The Airy form of the 6j symbol at a flat tetrahedron

1. Conventions and premises

Angular momenta are measured in units of ħ, and Condon–Shortley phases are used. Three commuting angular momenta J₁, J₂, J₃, with quantum numbers j₁, j₂, j₃, add to a total J with quantum number j. The states of given j and given projection may be labelled by the quantum number j₁₂ of J₁₂ = J₁ + J₂ or by the quantum number j₂₃ of J₂₃ = J₂ + J₃. The overlap of the two bases defines the 6j symbol W = {j₁ j₂ j₁₂; j₃ j j₂₃}, in which the semicolon separates the two rows:

U = ⟨(j₁j₂)j₁₂, j₃; j | j₁, (j₂j₃)j₂₃; j⟩ = (−1)^(j₁+j₂+j₃+j) √[(2j₁₂ + 1)(2j₂₃ + 1)] W.  (1)

To each quantum number we assign a length larger by one half:

a = j₁ + ½,  b = j₂ + ½,  c = j₃ + ½,  d = j + ½,  ℓ = j₁₂ + ½,  k = j₂₃ + ½.

We hold a, b, c, d and k fixed and regard U as a function of ℓ, which runs in unit steps. By (1), U = ±2√(ℓk) W, with a sign that does not depend on ℓ.

The four triads (j₁, j₂, j₁₂), (j₃, j, j₁₂), (j₂, j₃, j₂₃) and (j₁, j, j₂₃) have integer sums and obey the triangle inequalities. The corresponding lengths form triangles with areas

S₁ = S(a, b, ℓ),  S₂ = S(c, d, ℓ),  S₃ = S(b, c, k),  S₄ = S(a, d, k),  (2)

where Heron's formula gives 16 S(α, β, γ)² = [(α + β)² − γ²][γ² − (α − β)²]. Their product is written Q = S₁S₂S₃S₄. The derivation rests on three premises.

Premise 1 is unitarity. The overlaps (1) are real and connect two orthonormal bases, so that

Σ U(ℓ)² = 1,  (3)

with the sum taken over the values of ℓ that the triads permit.

Premise 2 is the Schulten–Gordon recurrence. The numbers U(ℓ) are the components of an eigenvector of J₂₃² + ¼, with eigenvalue j₂₃(j₂₃ + 1) + ¼ = k². Now J₂₃² = J² + J₁² − 2(J·J₁). Here J commutes with J₁₂², and J₁ is a vector operator with respect to J₁₂, so it changes j₁₂ by at most one unit. The eigenvalue equation therefore has three terms:

T(ℓ + ½) U(ℓ + 1) + D(ℓ) U(ℓ) + T(ℓ − ½) U(ℓ − 1) = k² U(ℓ).  (4)

For ℓ > 1 its coefficients, which are matrix elements given by the Wigner–Eckart theorem, are

T(m) = 4 S(a, b, m) S(c, d, m) / [m √(m² − ¼)],
D(ℓ) = a² + d² − ¼ − (ℓ² + a² − b² − ¼)(ℓ² + d² − c² − ¼) / [2(ℓ² − ¼)].  (5)

Half a step beyond each end of the range of ℓ one of the two triangles in T collapses. There T vanishes, and the recurrence closes.

Premise 3 defines the limit. The lengths a, b, c, d, k grow in proportion to a parameter λ → ∞, their ratios tending to fixed values. The areas S₃ and S₄ are of order λ². So are S₁ and S₂, for every ℓ at which the six lengths form a tetrahedron, flat tetrahedra included. Thus no face degenerates when the volume vanishes. We work to leading order in λ, by the WKB method and asymptotic matching.

2. Geometry of the tetrahedron

Take four points P₀, P₁, P₂, P₃ with distances P₀P₁ = a, P₁P₂ = b, P₂P₃ = c, P₀P₃ = d, P₀P₂ = ℓ and P₁P₃ = k. The faces of this tetrahedron are the triangles (2). Faces S₁ and S₂ meet along the edge ℓ, and faces S₃ and S₄ meet along the opposite edge k.

Put P₀ at the origin and P₂ on the z axis at height ℓ. By the law of cosines, P₁ and P₃ lie at heights

z₁ = (ℓ² + a² − b²)/(2ℓ),  z₃ = (ℓ² + d² − c²)/(2ℓ).

Their distances from the axis are the altitudes of the two faces, r₁ = 2S₁/ℓ and r₃ = 2S₂/ℓ. Let θ be the exterior dihedral angle at the edge ℓ, that is, π minus the interior angle, with 0 ≤ θ ≤ π. Then k² = (z₁ − z₃)² + r₁² + r₃² + 2r₁r₃ cos θ. Since z₁² + r₁² = a² and z₃² + r₃² = d², this becomes

k² = w + 2t cos θ,  with w = a² + d² − 2z₁z₃ and t = 4S₁S₂/ℓ².  (6)

The point P₃ stands at height r₃ sin θ above the plane of the face S₁. The volume V is one third of base times height, so

V = 2S₁S₂ sin θ/(3ℓ),  or  t sin θ = 6·V/ℓ.  (7)

Eliminating θ between (6) and (7) gives

V² = (ℓ²/144) [4t² − (k² − w)²].  (8)

When expanded, the right side is the Cayley–Menger polynomial in the six squared lengths. We take it as the definition of V² also when it is negative. In that case no tetrahedron exists, and the number cos θ defined by (6) exceeds one in magnitude. Values of ℓ with V² > 0 are called allowed, those with V² < 0 forbidden, and a zero of V² is called a caustic.

The same construction can be made with the edge k as axis. If χ is the exterior dihedral angle at that edge, then

ℓ² = p + 2q cos χ,  q sin χ = 6·V/k,  (9)

where p = a² + b² − (k² + a² − d²)(k² + b² − c²)/(2k²) and q = 4S₃S₄/k². Neither p nor q depends on ℓ. Elimination of χ yields the same polynomial in a form that displays its dependence on ℓ:

V² = (k²/144) [4q² − (ℓ² − p)²] = (k²/144)(ℓ² − ℓ₋²)(ℓ₊² − ℓ²),  ℓ±² = p ± 2q.  (10)

The allowed values thus fill one interval, ℓ₋ < ℓ < ℓ₊, across which χ falls from π to 0. Differentiating (10) and using (9), we find

∂V²/∂ℓ = −(k²ℓ/36)(ℓ² − p) = −(2/9) ℓ S₃S₄ cos χ.  (11)

Let ℓ₀ be either of the two caustics. There V = 0 while the four areas are nonzero, so (7) and (9) require sin θ = sin χ = 0. Define the two signs

σ = cos θ(ℓ₀) = ±1,  τ = cos χ(ℓ₀) = ±1.

By (9), τ = +1 at ℓ₊ and τ = −1 at ℓ₋. The variable u = τ(ℓ₀ − ℓ) therefore measures the distance from the caustic and is positive on the allowed side. Equation (11) shows that the zero of V² is simple, with slope ∂V²/∂u = (2/9) ℓ S₃S₄.

3. Reduction of the recurrence

We work at distances of order λ from the ends of the range of ℓ, where S₁ and S₂ are of order λ². By Premise 3 this region includes the allowed interval and both caustics. In it t is of order λ², w is at most of that order, and each derivative with respect to ℓ lowers these orders by one power of λ. Comparison of (5) with (6) gives

T(m) = t(m) [1 + O(λ⁻²)],  D(ℓ) = w(ℓ) + O(1).

Substitute U = y/√t in (4) and divide by √t(ℓ). The coefficient of y(ℓ ± 1) becomes T(ℓ ± ½)/√[t(ℓ) t(ℓ ± 1)]. In a Taylor expansion about the midpoint ℓ ± ½ the first derivatives of ln t cancel, so this coefficient is 1 + O(λ⁻²). The coefficient of y(ℓ), taken to the right side, is (k² − D)/t = 2 cos θ + O(λ⁻²), by (6). With errors of order λ⁻² in its coefficients, the recurrence reads

y(ℓ + 1) + y(ℓ − 1) = 2 cos θ(ℓ) y(ℓ).  (12)

The two signs σ can be treated together. Let the integer n count the steps of ℓ from the lower end of its range, and put y = σⁿv. Define ψ = θ if σ = +1 and ψ = π − θ if σ = −1. Then cos ψ = σ cos θ and sin ψ = sin θ, and ψ vanishes at the caustic. Equation (12) is unchanged when the direction of ℓ is reversed, so it can be written in the variable u:

v(u + 1) + v(u − 1) = 2 cos ψ(u) v(u),  with |U| = |v|/√t.  (13)

4. Solutions away from the caustic

On the allowed side we seek a solution v = A exp(iξ), with a slowly varying amplitude A and the phase

ξ(u) = ∫₀ᵘ ψ(u′) du′.

From here on a prime on a function denotes d/du. Since ψ′ and A′/A are of order λ⁻¹, we have, up to terms of relative order λ⁻²,

v(u ± 1) = (A ± A′)(1 + iψ′/2) exp(iξ ± iψ).

The sum of these two expressions, to the same order, is

v(u + 1) + v(u − 1) = [2·A cos ψ + i(Aψ′ cos ψ + 2·A′ sin ψ)] exp(iξ).

The first term in the bracket reproduces the right side of (13). The second must vanish, which means (A² sin ψ)′ = 0. The real solutions are therefore

v ≈ N (sin ψ)^(−1/2) cos(ξ + δ),  (14)

with constants N > 0 and δ still to be found.

On the forbidden side cos ψ > 1, and we write cos ψ = cosh κ with κ > 0. The same steps with ψ = iκ give the two solutions

v ∝ (sinh κ)^(−1/2) exp(±η),  η(u) = ∫ᵤ⁰ κ(u′) du′.  (15)

The exponent η grows with the distance from the caustic.

The end of the range selects the lower sign. In a forbidden interval |k² − w| > 2t. At distances of order λ from the caustic the difference is of order λ². By (5) and (6), T(ℓ ± ½) − t(ℓ) and D(ℓ) − w(ℓ) are small compared with λ² up to the end of the range, and so for large λ

|k² − D(ℓ)| > T(ℓ + ½) + T(ℓ − ½).

By (4), |U(ℓ)| is then smaller than the larger of its two neighbours. At the end of the range one neighbour is absent, so the other exceeds |U(ℓ)|. By induction |U| rises at every step from that end toward the caustic. At these distances η is of order λ, and a growing solution would spoil the monotonic behaviour unless its coefficient were exponentially small in λ relative to that of the decaying one. We therefore keep the solution with exp(−η).

5. The Airy equation at the caustic

The amplitudes in (14) and (15) diverge at u = 0, so the neighbourhood of the caustic needs its own expansion. By (7),

sin²ψ = 9ℓ²V²/(4S₁²S₂²).

Because V² vanishes at u = 0, the slope of this expression there is the slope of V² times the remaining factor. With the result of Section 2,

sin²ψ = gu + O(u²/λ²),  g = ℓ³S₃S₄/(2S₁²S₂²),  (16)

where g is evaluated at ℓ₀. Counting powers shows that g is of order λ⁻¹.

Subtract 2v(u) from both sides of (13):

v(u + 1) − 2v(u) + v(u − 1) + 2(1 − cos ψ) v(u) = 0.

Here 2(1 − cos ψ) = 2 sin²ψ/(1 + cos ψ) = gu + O(u²/λ²). If v varies over a distance Δ, the second difference is of size v/Δ² and the last term is of size gΔv. The two balance when

Δ = g^(−1/3) = (1/ℓ) [2S₁²S₂²/(S₃S₄)]^(1/3).

This width is of order λ^(1/3). It comprises many steps of ℓ, yet it is a vanishing fraction of the allowed interval.

Introduce x = u/Δ. The second difference has the expansion Δ⁻² d²v/dx² + (1/12) Δ⁻⁴ d⁴v/dx⁴ + …, and gu = x/Δ². Multiply the equation by Δ² and keep x fixed. The fourth derivative then carries a factor of order Δ⁻², which is λ^(−2/3). The quadratic term in u carries Δ⁴/λ², also of order λ^(−2/3). The errors in the coefficients of (12) contribute at order Δ²/λ², which is λ^(−4/3). All three vanish as λ → ∞, leaving

d²v/dx² + xv = 0.  (17)

This is Airy's equation, with solutions Ai(−x) and Bi(−x).

The variable x can be expressed through the geometry without reference to ℓ₀. To leading order x = g^(1/3) u = g^(−2/3) sin²ψ, and (16) gives

x = [9ℓ²V²/(4S₁²S₂²)] · (2S₁²S₂²)^(2/3)/[ℓ² (S₃S₄)^(2/3)] = 9V²/(4Q)^(2/3).  (18)

The factor ℓ² cancels, and the four areas enter on an equal footing. They may be evaluated at ℓ or at ℓ₀, since at fixed x the two choices differ by a relative amount of order Δ/λ, which is λ^(−2/3).

6. Matching and normalisation

For x → −∞ the function Bi(−x) grows exponentially and continues into the solution exp(+η) of (15), which has been excluded. Hence v = B Ai(−x), with a constant B. The asymptotic forms of the Airy function are

Ai(−x) ≈ π^(−1/2) x^(−1/4) cos[(2/3) x^(3/2) − π/4]  for x → +∞,
Ai(−x) ≈ ½ π^(−1/2) |x|^(−1/4) exp[−(2/3)|x|^(3/2)]  for x → −∞.  (19)

Compare the first with (14). For 0 < u ≪ λ, equation (16) gives sin ψ ≈ ψ ≈ √(gu) = g^(1/3) x^(1/2), and integration gives

ξ = (2/3) x^(3/2) [1 + O(u/λ)].

The error in this phase is of order x^(5/2) λ^(−2/3), which is small for x ≪ λ^(4/15). In the overlap region 1 ≪ x ≪ λ^(4/15), equation (14) therefore reads

v ≈ N g^(−1/6) x^(−1/4) cos[(2/3) x^(3/2) + δ].

Up to the overall sign of v, agreement with (19) requires

δ = −π/4,  B = √π N g^(−1/6).  (20)

Unitarity fixes N. In the allowed interval, (7), (13) and (14) give

U² ≈ N² [ℓ/(6·V)] cos²(ξ − π/4).

The squared cosine equals ½ + ½ sin 2ξ. The phase 2ξ advances by 2ψ in each step, and inside the interval this advance lies strictly between 0 and 2π. The oscillating part thus cancels from the sum at leading order, and the smooth part may be replaced by an integral.

The angle χ makes that integral elementary. From (9), ℓ dℓ = −q sin χ dχ and 6·V = kq sin χ, so that ℓ dℓ/(6·V) = −dχ/k. As χ runs from π to 0, the allowed interval contributes

Σ U² ≈ (N²/2) ∫ ℓ dℓ/(6·V) = πN²/(2k),

which is of order N²/λ.

Each caustic layer holds of order Δ terms, of size B²/t. By (20), B² is of order N²λ^(1/3), so a layer contributes an amount of order N²λ^(−4/3). The forbidden tails do not change this order, since Ai² is integrable on the decaying side and |U| keeps falling to the end of the range. The share of the layers and tails in (3) is thus of order λ^(−1/3) and vanishes in the limit. We conclude that

N² = 2k/π,  B² = 2k g^(−1/3).  (21)

It remains to return to the 6j symbol. From (1) and (13), |W| = |v|/[2√(ℓkt)]. The square of the coefficient of |Ai(−x)| is therefore

B²/(4ℓkt) = g^(−1/3)/(2ℓt) = [2S₁²S₂²/(S₃S₄)]^(1/3)/(8S₁S₂) = 2^(−8/3) Q^(−1/3).

Taking the square root gives the result:

|W| ≈ 2^(−4/3) (S₁S₂S₃S₄)^(−1/6) |Ai(−x)|,  x = 9V²/(4S₁S₂S₃S₄)^(2/3).  (22)

Equation (22) holds under Premises 1 to 3, at fixed x of either sign as λ → ∞, in the sense that the difference of the two sides becomes small compared with the prefactor 2^(−4/3) Q^(−1/6). The signs σ and τ have dropped out, so it has the same form at both caustics. It is built from V² and the product of the face areas, and so it is invariant under relabelling of the vertices, although the derivation singled out the edge ℓ.

7. Consequences

The oscillating side. The prefactor in (22) can be written ½ (4Q)^(−1/6). For V² > 0, equation (18) gives x^(1/4) = (3·V)^(1/2) (4Q)^(−1/6) and (2/3) x^(3/2) = 9V³/(2Q). Inserting the first line of (19), we find for 1 ≪ x ≪ λ^(4/15)

|W| ≈ (12πV)^(−1/2) |cos[9V³/(2Q) − π/4]|.

The areas have cancelled from the amplitude. This expression is the form taken near the caustic by (14), which with (20) and (21) gives throughout the interior of the allowed interval

|W| ≈ (12πV)^(−1/2) |cos(ξ − π/4)|.  (23)

To identify (23) with the Ponzano–Regge formula, define Φ = Σ Lₑθₑ, summed over the six edges, where Lₑ is the length of an edge and θₑ its exterior dihedral angle. Schläfli's identity for a Euclidean tetrahedron, Σ Lₑ dθₑ = 0, implies ∂Φ/∂ℓ = θ. At the caustic each θₑ is 0 or π. Let Φ₀ be π times the sum of the lengths of those edges whose angle is π at the caustic, the lengths being taken at the current value of ℓ.

The difference Φ − Φ₀ vanishes at ℓ₀. Its derivative with respect to ℓ is θ for σ = +1 and θ − π for σ = −1, which is σψ in both cases. Since dℓ = −τ du, integration gives

Φ − Φ₀ = −στξ.

Four points in a plane, no three of them collinear, form either a convex quadrilateral or a triangle with a point inside. In both figures θₑ = π on the outer edges, where the two adjoining faces are folded onto each other, and θₑ = 0 on the inner edges.

In the quadrilateral, a pair of opposite edges of the tetrahedron consists of two sides or of the two diagonals, so στ = +1. The quantum numbers of the four sides add up to the sums of two triads minus twice the quantum number of their common diagonal, which is an integer. The four added halves contribute 2. Hence Φ₀ is a multiple of π, and cos(Φ + π/4) = ±cos(ξ − π/4).

In the triangle, each outer edge is opposite an inner one, so στ = −1. The three outer lengths add up to the sum of one triad plus 3/2, and Φ₀ is an odd multiple of π/2. Then cos(Φ + π/4) = ±cos(ξ + 3π/4), which again has the magnitude of cos(ξ − π/4). In both cases (23) becomes

|W| ≈ (12πV)^(−1/2) |cos(Φ + π/4)|,  (24)

which is the magnitude of the Ponzano–Regge formula.

The decaying side. For V² < 0 write |V| = √(−V²). The second line of (19), inserted in (22), gives for 1 ≪ |x| ≪ λ^(4/15)

|W| ≈ (48π|V|)^(−1/2) exp[−9|V|³/(2Q)].  (25)

The continuation of (7) is t sinh κ = 6|V|/ℓ, so (25) joins the decaying solution (15) in the form |W| ≈ (48π|V|)^(−1/2) exp(−η). The single expression (22) thus connects the Ponzano–Regge oscillation with exponential decay, and it stays finite where the amplitudes of both diverge.

The size on the caustic. Neighbouring values of ℓ are separated in x by 1/Δ, which tends to zero. At the value nearest to the caustic, x therefore tends to zero. With Ai(0) = 3^(−2/3)/Γ(2/3),

|W| ≈ 2^(−4/3) Ai(0) Q^(−1/6) = 0.1409 Q^(−1/6).  (26)

Each area is of order λ², so Q is of order λ⁸ and the symbol on the caustic scales as λ^(−4/3). In the interior of the allowed interval V is of order λ³, and the envelope of (24) scales as λ^(−3/2). The symbol is thus enhanced by a factor of order λ^(1/6) in a layer whose width in ℓ is of order λ^(1/3). The peak of (22) lies on the allowed side, at the first zero of the derivative of Ai(−x), x = 1.019, where it is 1.51 times the value (26).

8. Illustration: near-stretched recoupling in a Gd³⁺ tetramer

We model a Gd³⁺ tetramer as four localised spins, each of assumed size s = 3.5; the numbers below belong to this spin model. Let J₁ be the sum of the first two spins, and let J₂ and J₃ be the third and fourth, so that j₂ = j₃ = 7/2. Consider the state in which both pairs are stretched, j₁ = j₂₃ = 7, and the total spin is j = 11, three units below its maximum of 14. The spin j₁₂ of the trimer formed by the first three ions can then be 15/2, 17/2, 19/2 or 21/2. We ask for the probability that it is 19/2, one unit below the stretched value. By (1) this probability is U² = 4ℓkW², with

W = {7 7/2 19/2; 7/2 11 7}.

The lengths are a = 7.5, b = c = 4.0, d = 11.5, k = 7.5 and ℓ = 10.0. Equation (10) places the caustics at ℓ₋ = 7.85 and ℓ₊ = 10.13. Both lie strictly between d − c = 7.5 and a + b = 11.5, where S₂ and S₁ respectively vanish, so no face degenerates in the allowed interval. The chosen ℓ lies on the allowed side of ℓ₊, at a distance u = 0.133, less than the layer width Δ = 0.961. At this caustic σ = τ = +1, and the flat figure is a convex quadrilateral with diagonals ℓ and k.

At the chosen lengths, (2) and (10) give

S₁ = 13.30,  S₂ = 19.58,  S₃ = 5.220,  S₄ = 27.69,
Q = 3.764 × 10⁴,  V² = 40.23.

Hence x = 0.128 and Ai(−x) = 0.388. The prefactor is 2^(−4/3) Q^(−1/6) = 0.0686, and the Airy form (22) yields

|W| ≈ 0.0266,  U² ≈ 0.212.

For comparison we solve the recurrence (4) with the full coefficients (5). Starting at the lowest value of ℓ and stepping upward gives

U(8) : U(9) : U(10) : U(11) = 1 : 1.375 : 0.9402 : 0.3194.

Normalising by (3), we obtain U(10)² = 0.228 and |W| = 0.0276. The Airy value of |W| is lower than this by 3.5 percent.

The oscillatory form (23), at the same lengths, has the amplitude (12πV)^(−1/2) = 0.0647 and the phase ξ = 0.0337, the latter obtained by integrating θ from ℓ to ℓ₊. It gives |W| ≈ 0.0472, which is 1.71 times the value from the recurrence. At this point of the caustic layer the Ponzano–Regge formula thus overestimates the recoupling coefficient of the model tetramer by more than half, while the Airy form reproduces it to within one part in twenty.

The Airy form (22) and the Ponzano–Regge form (23) are compared with the values from the recurrence in the figure, where j₁₂ varies over the allowed interval, stopping just short of the caustics at j₁₂ = 7.35 and 9.63, and the other five quantum numbers are held fixed. Toward both caustics the Ponzano–Regge curve rises steeply, whereas the Airy curve stays finite and passes close to the points at j₁₂ = 15/2 and 19/2. At j₁₂ = 17/2, in the middle of the interval, the Ponzano–Regge form is the better of the two.

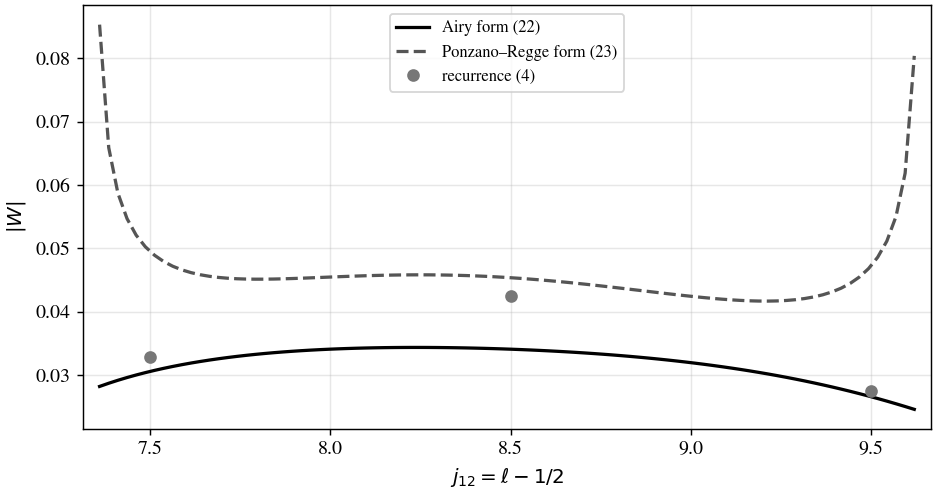

